**Condensate fluctuations in a box: limits and scaling****Premises.** Potassium-39 at zero scattering length is modelled as an ideal Bose gas in one spin state: N atoms of mass m in a periodic cube of side L, V = L³. The ground level has energy zero; the excited levels are Δ|n|², with Δ = h²/(2mL²) and n a nonzero integer vector.

**Condensate as reservoir**

Removing the ground-mode factor 1/(1 − z) gives Ξ_ex(z) = (1 − z)Ξ(z). Since condensed atoms carry no energy, the canonical distribution is

P(N₀) = Z_ex(N − N₀)/Z_N.

Thus N_ex = N − N₀ has the weights of a grand ensemble at z = 1, cut off at N_ex = N. When N − ⟨N_ex⟩ greatly exceeds the standard deviation σ, the cutoff is dropped. The excited modes are then independent, with occupations ν = 1/(e^(ε/kT) − 1), and

var N₀ = σ² = Σ ν(ν + 1).

**Dimensional analysis**

This sum depends on one dimensionless group, τ = kT/Δ = L²/(πλ²), where λ = h/√(2πmkT). Expanding the occupations, with F(t) = (Σₖ e^(−k²t))³ − 1 and k running over all integers, gives

⟨N_ex⟩ = Σⱼ F(j/τ), σ² = Σⱼ j F(j/τ), j ≥ 1.

**Small τ**

The six lowest excited modes lead. With q = e^(−1/τ), σ² = 6q + 24q² + O(q³): the fluctuations freeze out exponentially.

**Large τ**

Poisson summation gives F(t) ≃ (π/t)^(3/2) − 1 for small t. In the Euler–Maclaurin formula for algebraic endpoints, a term tᵅ of the summand contributes ζ(−α)τ^(−α), beside the integral. Applied to F and tF, it gives

⟨N_ex⟩ ≃ ζ(3/2)(πτ)^(3/2) + Cτ + 1/2
σ² ≃ Sτ² + ζ(1/2)(πτ)^(3/2) + 1/12

C = ∫₀^∞ [F − (π/t)^(3/2)] dt = −8.914
S = ∫₀^∞ tF dt = Σ |n|⁻⁴ = 16.53

At fixed T, τ ∝ V^(2/3), so σ² ∝ V^(4/3) to leading order, with a relative correction ∝ V^(−1/3).

The plot below shows σ² against τ, the only parameter, for the full sum, its two limiting forms and the leading term Sτ² alone. The three-term large-τ form still follows the sum at τ = 1 and drops below it only at smaller τ, where the freezing form 6q + 24q² takes over. The leading term alone lies above the sum throughout and approaches it slowly as τ grows.

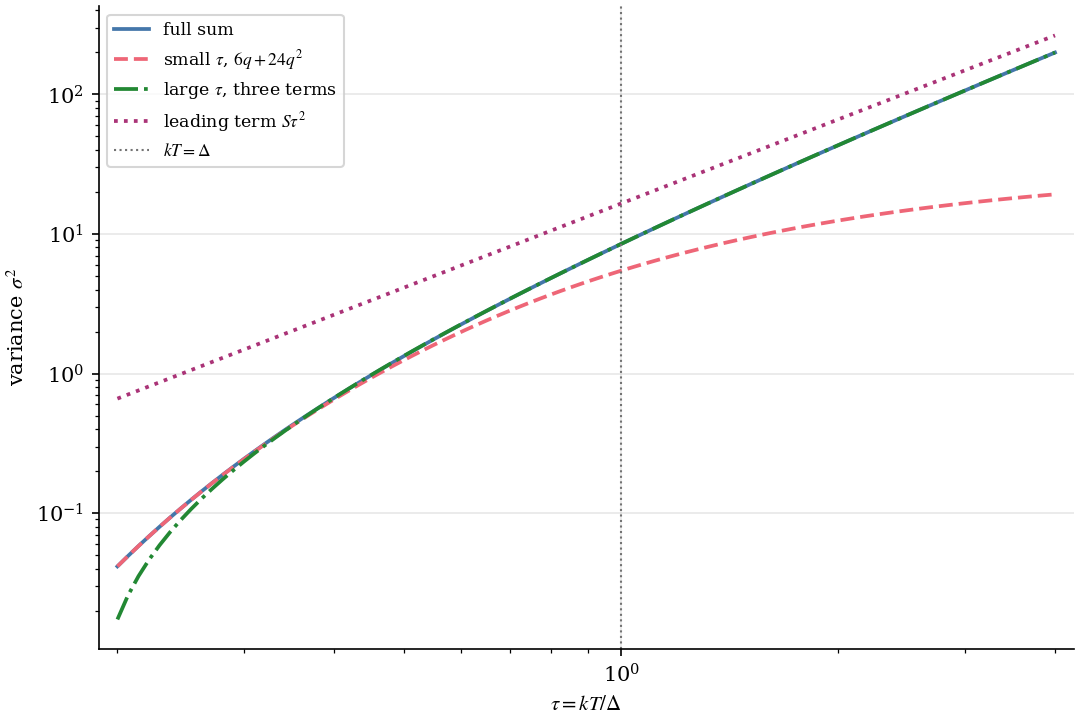

**Crossovers**

- Freezing: kT = Δ, or L = √π λ.
- Condensation: the bulk Tc follows from ζ(3/2)(πτ)^(3/2) = N. Define the edge T* of the reservoir regime by N − ⟨N_ex⟩ = σ. Expanding about Tc gives T*/Tc − 1 ≃ κN^(−1/3), with κ = −2(C + √S)/(3πζ(3/2)^(2/3)) = 0.542.

**Numbers**

Given m = 38.96 amu, L = 2 × 10⁻⁵ m, T = 5 × 10⁻⁸ K and N = 20000:

- τ = 81.4; freezing length √π λ = 2.22 × 10⁻⁶ m
- Tc = 7.60 × 10⁻⁸ K
- ⟨N₀⟩ = 1.00 × 10⁴, which exceeds 10σ
- canonical σ = 322
- grand canonical √(N₀(N₀ + 1)) = 1.00 × 10⁴, with N₀ = ⟨N₀⟩

The corrections lower σ² by 5.45 % from Sτ². Doubling L at fixed T and density multiplies σ² by 16.46, against 16 from V^(4/3).

**Contrast: harmonic trap**

For an isotropic trap with kT ≫ ħω, let g = (kT/ħω)³. The density of states gx²/2, with x = ε/kT, gives

var N_ex = ζ(2)g, cov(N_ex, E) = 3ζ(3)g kT, var E = 12ζ(4)g (kT)².

Here the variance is proportional to g. Fixing E in the joint Gaussian limit subtracts cov²/var E:

microcanonical var N₀ = [ζ(2) − 3ζ(3)²/(4ζ(4))]g = 0.644 g,

against 1.64 g canonically.